**Velocity of an intercalation wave**

When an insertion particle separates into a lithium-poor and a lithium-rich phase, lithium can enter through the narrow front between them. This section derives the speed of such a front near coexistence and the current it carries.

**1. Premises and conventions**

The model describes a rectangular (010) facet of a LiFePO₄ particle. The coordinate x runs along the facet, whose length is a and whose width, perpendicular to x, is b. The lithium sites form columns perpendicular to the facet. The filling c(x,t) is the occupied fraction of the sites in the columns at x, and n_s is the number of sites per unit facet area, counted over the whole depth. Six premises are used.

(P1) The filling is uniform over the depth of a column and over the width b. Lithium does not pass from one column to another, so c changes only by insertion or extraction at the facet.

(P2) The free energy is

G = n_s b ∫ [f(c) + (κ/2)(∂c/∂x)²] dx,  (1)

where f is the homogeneous free energy per site and κ > 0 is a constant with the dimension energy × length². No separate elastic or surface term is included, and ∂c/∂x = 0 at the two ends of the facet.

(P3) The function f is twice continuously differentiable. It is convex at low and at high filling and concave in between, with f″ ≠ 0 inside each of these three ranges. It has a common tangent touching it at c_p (poor) and c_r (rich), both inside the convex ranges.

(P4) The insertion rate is linear in the difference of chemical potentials, with a constant coefficient k > 0 of dimension 1/(energy × time).

(P5) The reservoir holds a uniform and constant chemical potential μ_res for a neutral lithium atom, that is, an ion from the electrolyte plus an electron from the electrode.

(P6) Fronts are so far from one another and from the ends of the facet that each is treated as a front on an unbounded line.

Let V be the electrode potential against a reference in the same electrolyte, whose state is fixed. Raising V lowers the energy of an electron in the electrode by e times the rise, where e is the elementary charge. If V_eq is the potential at coexistence, then

Δμ ≡ μ_res − μ_eq = −e(V − V_eq).  (2)

A positive Δμ therefore means a potential below V_eq. Insertion current is counted positive.

**2. The evolution equation**

The chemical potential of inserted lithium follows from the change of G under a small variation δc:

δG = n_s b ∫ [f′(c) δc + κ (∂c/∂x)(∂δc/∂x)] dx.

Integration by parts of the second term gives −κ(∂²c/∂x²)δc under the integral and a boundary term proportional to ∂c/∂x, which vanishes by P2. Since n_s b δc dx is the number of atoms added in dx, the energy per added atom is

μ = f′(c) − κ ∂²c/∂x².  (3)

With P4 this becomes

∂c/∂t = k[μ_res − f′(c) + κ ∂²c/∂x²].  (4)

The second derivative in (4) comes from the gradient energy. It does not describe diffusion between columns, which P1 excludes.

**3. Coexistence and the front at rest**

The common tangent fixes μ_eq and the two fillings through

f′(c_p) = f′(c_r) = μ_eq,  f(c_r) − f(c_p) = μ_eq Δc,  Δc ≡ c_r − c_p.  (5)

The height of f above this tangent is

Δf(c) = f(c) − f(c_p) − μ_eq(c − c_p).  (6)

It vanishes at c_p and c_r, and so does its slope. By P3 the slope f′ − μ_eq has one further zero, in the concave range. It is positive between c_p and that zero and negative from there to c_r. Hence Δf > 0 between the two phases.

At μ_res = μ_eq a front C₀(x) at rest satisfies κC₀″ = Δf′(C₀). Multiplication by C₀′ and integration from x = −∞, where both C₀′ and Δf vanish, give

(κ/2)(C₀′)² = Δf(C₀).  (7)

The excess energy of the front, per site density n_s and per unit front length, is

γ = ∫ [Δf(C₀) + (κ/2)(C₀′)²] dx = κ ∫ (C₀′)² dx.

Equation (7) gives |C₀′| = √(2Δf/κ), and |C₀′| dx = dc along a monotonic profile. Therefore

γ = ∫ √(2κ Δf(c)) dc, taken from c_p to c_r.  (8)

This γ has the dimension energy × length. The energy per unit length of front is n_s γ.

**4. The front under drive**

For μ_res sufficiently close to μ_eq, the equation f′(c) = μ_res has three roots c₁ < c₂ < c₃. The outer roots lie in the convex ranges and tend to c_p and c_r as Δμ → 0. The middle root lies in the concave range.

The outer roots are stable states of the homogeneous facet. A small uniform deviation δ from either obeys, by (4),

dδ/dt = −k f″(c_i) δ,  i = 1 or 3,  (9)

and decays because f″(c_i) > 0. Equation (4) is thus a bistable reaction–diffusion equation. The theorem of Fife and McLeod then provides a monotonic travelling front joining the two stable states, with a single speed and a profile fixed up to a shift.

Place the rich phase on the left and write c(x,t) = C(ξ) with ξ = x − vt, so that C(−∞) = c₃ and C(+∞) = c₁. With this orientation v > 0 means that the rich phase grows. Since ∂c/∂t = −vC′, equation (4) becomes

−vC′ = k[μ_res − f′(C) + κC″].  (10)

Because C decreases steadily, its steepness can be written as a function of the filling itself: p(c) = −C′ > 0 at the place where C = c. Differentiating C′ = −p(C) gives

C″ = −(dp/dc) C′ = p dp/dc.

Define also ω(c) = f(c) − μ_res c, whose slope is f′(c) − μ_res. Equation (10) then reads

κ p dp/dc = dω/dc + (v/k) p.  (11)

The steepness vanishes in both homogeneous phases, so p(c₁) = p(c₃) = 0. Integration of (11) from c₁ to c gives

(κ/2) p(c)² = ω(c) − ω(c₁) + (v/k) ∫ p dc′, with c′ from c₁ to c.  (12)

At c = c₃ the left side is zero, and hence

v = k [ω(c₁) − ω(c₃)] / P,  P = ∫ p dc from c₁ to c₃.  (13)

Equation (13) holds at every drive for which the front exists. The numerator is the difference in grand potential per site between the poor and the rich phase, and its sign fixes the direction of motion. The next two steps evaluate numerator and denominator near coexistence.

**5. The driving force near coexistence**

Regard ω(c₁) and ω(c₃) as functions of μ_res. Each depends on μ_res directly and through the root c_i:

dω(c_i)/dμ_res = [f′(c_i) − μ_res] dc_i/dμ_res − c_i = −c_i.

The bracket vanishes because c_i is a root, and dc_i/dμ_res = 1/f″(c_i) is finite. The difference D = ω(c₁) − ω(c₃) therefore has the slope c₃ − c₁. By (5) it vanishes at μ_res = μ_eq, where c₃ − c₁ = Δc. To first order,

D = Δc Δμ.  (14)

**6. The profile near coexistence**

It remains to show that P tends to the value for the front at rest. Call the last term of (12) R(c). Since p > 0, the integral in R grows steadily from zero to P as c goes from c₁ to c₃, and by (13) the final value of R is D. Hence

|R(c)| ≤ |D| for every c between c₁ and c₃.  (15)

By (14) the bound tends to zero with Δμ. In the same limit ω(c) − ω(c₁) tends to Δf(c), because μ_res → μ_eq and c₁ → c_p. Equation (12) then gives

p(c) → √(2Δf(c)/κ),  P → ∫ √(2Δf/κ) dc = γ/κ.  (16)

The motion of the front thus does not alter P at leading order.

**7. Velocity and current**

Inserting (14) and (16) into (13) gives the leading term for small Δμ:

**v = k κ Δc (μ_res − μ_eq)/γ.**  (17)

The units agree: k κ Δμ has the dimension energy × length² / time, and division by γ leaves length / time. For Δμ > 0 the rich phase advances, and for Δμ < 0 it retreats. Reflection x → −x turns the front into one with the rich phase on the right, which moves to the left at the same speed. Every front therefore enlarges the rich phase when Δμ > 0.

The number of atoms inserted per unit time by one front of length b is

n_s b ∫ (∂c/∂t) dx = −n_s b v ∫ C′ dξ = n_s b v (c₃ − c₁).

Away from the front f′(c_i) = μ_res and the gradient term is zero, so (4) gives no reaction there. For straight fronts of total length L, on one facet or on several identical facets in contact with the same reservoir, the current at leading order is

**I = e n_s Δc v L = e n_s k κ (Δc)² Δμ L/γ.**  (18)

The facet area does not appear in (18). Lengthening the facet along x at a fixed number of fronts leaves the current unchanged, whereas a second front of equal length doubles it. A uniformly filled facet behaves differently: with no gradient, (4) gives I = e n_s a b k[μ_res − f′(c)], which at given c is proportional to the area.

Equation (18) applies to the steady front. After a step in μ_res the two phases first shift to their new fillings c₁ and c₃ at the rates given by (9), and the current of that adjustment comes from the area of the phases.

**8. A free energy with a closed solution**

A quartic double well makes every quantity explicit and tests (17) at finite drive. Let u = (c − c_p)/Δc and

f(c) = μ_eq c + F(u),  F(u) = 16B u²(1 − u)².  (19)

The barrier B is the height of F at u = 1/2. Here Δf = F, and (7) becomes

−du/dx = (4/w) u(1 − u),  w = Δc √(κ/(2B)).  (20)

The steepest slope of c, at u = 1/2, is Δc/w. The length w is therefore the front width defined by the tangent at the midpoint. Solving (20) for κ and using dc = Δc du in (8) give

κ = 2Bw²/(Δc)²,  γ = Δc √(32κB) ∫ u(1 − u) du = (4/3)Bw,  (21)

where the integral from 0 to 1 equals 1/6. With these values (17) reduces to

v = (3/2) k w Δμ/Δc.  (22)

At fixed width and fixed Δc the barrier has dropped out.

The same model can be solved at finite drive. In terms of u, equation (4) reads

∂u/∂t = (k/(Δc)²)[Δc Δμ − F′(u) + 2Bw² ∂²u/∂x²].  (23)

Let u₁ < u₂ < u₃ be the roots of F′(u) = Δc Δμ, and write u₂ = 1/2 − s. Since F′(u) = 64B u(u − 1/2)(u − 1), inserting u₂ gives

Δc Δμ = 16B s(1 − 4s²).  (24)

The cubic has the root sum 3/2, so u₁ + u₃ = 1 + s. Now try the profile −du/dξ = q(u) = (4/w)(u − u₁)(u₃ − u). As in (11), equation (23) requires

2Bw² q dq/du = F′(u) − Δc Δμ + (v(Δc)²/k) q.

The first two terms on the right equal −64B(u − u₁)(u₃ − u)(u − u₂). Division by q leaves

8Bw(u₁ + u₃ − 2u) = −16Bw(u − u₂) + v(Δc)²/k.

The terms in u cancel, which confirms the profile. The constant terms give v(Δc)²/k = 8Bw(u₁ + u₃ − 2u₂) = 24Bws, and so

v = 24 B k w s/(Δc)².  (25)

Eliminating s from the prefactor by (24) gives

v = (3/2)(k w Δμ/Δc)/(1 − 4s²).  (26)

As Δμ → 0, s → 0 and (26) becomes (22). At finite drive the speed exceeds the linear result by the factor 1/(1 − 4s²). The three roots exist as long as s² < 1/12, where the right side of (24) reaches its extremum. This corresponds to |Δμ| < 16B/(3√3 Δc), and within that range the factor stays below 3/2.

**9. Numerical illustration**

Consider a model (010) facet of length a = 200 nm and width b = 100 nm on a particle of depth 50 nm, crossed by one straight front of length b. The potential is held 10 mV below V_eq, so Δμ = 10 meV by (2). The double well (19) is used with these assumed parameters:

- front width w = 4 nm
- barrier B = 20 meV per site
- fillings c_p = 0.05 and c_r = 0.95
- rate coefficient k = 20 eV⁻¹ s⁻¹
- site density 14 nm⁻³

The fillings give Δc = 0.90, and the site density times the depth gives n_s = 700 nm⁻². From (21),

κ = 790 meV nm²,  γ = 107 meV nm.

Equation (17) then yields

v = k κ Δc Δμ/γ = 1.33 nm/s.

At this speed the front needs a/v = 150 s to travel the length of the facet. By (18) with L = b, it carries the current

I = e n_s Δc v b = 1.35 × 10⁻¹⁴ A.

The linear result can be checked against the closed solution. Equation (24) gives s = 0.0282, and (25) gives v = 1.338 nm/s, which exceeds the linear value by 0.32 percent. The drive lies below the limit 16B/(3√3 Δc) = 68.4 meV. The rich phase behind the front has the filling c₃ = 0.962, which is below 1, as a site fraction must be.

How well does the linear law (17) hold as the drive grows? The plot compares it with the closed solution (25) as Δμ varies, with w = 4 nm, B = 20 meV, k = 20 eV⁻¹ s⁻¹, c_p = 0.05 and c_r = 0.95 held fixed. The two curves nearly coincide at small drive and then separate, until at the right edge the closed solution is faster by 8.1 percent.

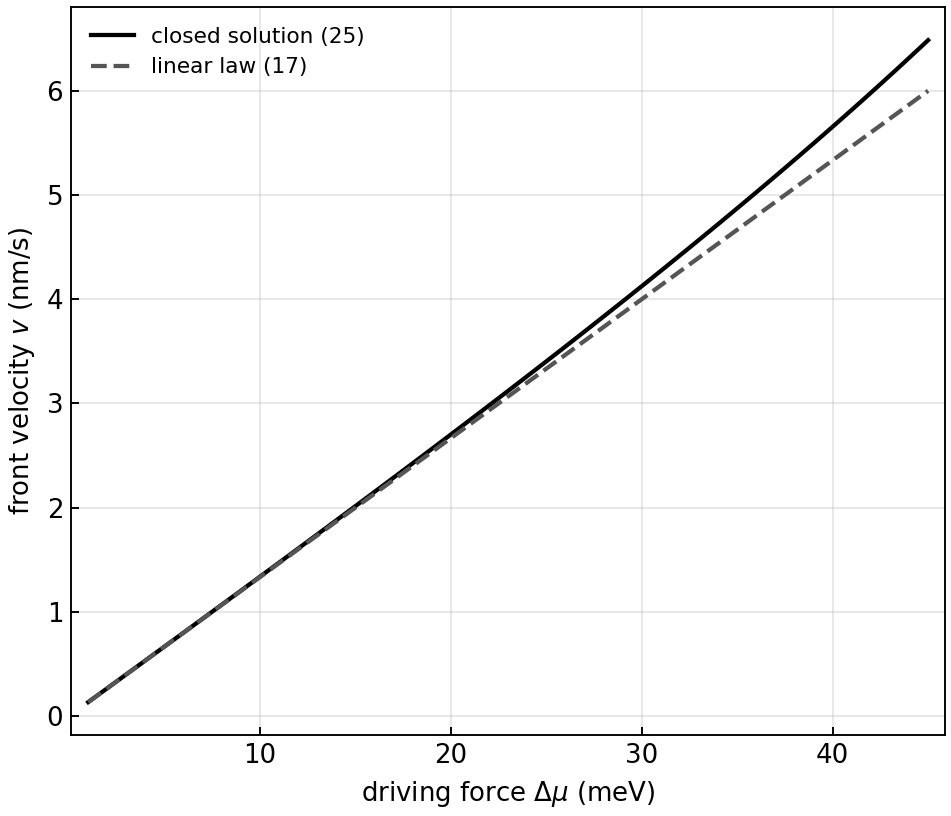

For the well (19), f″(c_p) = f″(c_r) = 32B/(Δc)². Equation (9), evaluated at these fillings, gives a relaxation time of 0.0633 s for the two phases, shorter than the travel time of the front. If the model facet were twice as long, the travel time would double and the current of the single front would remain 1.35 × 10⁻¹⁴ A. Two such fronts would carry 2.69 × 10⁻¹⁴ A.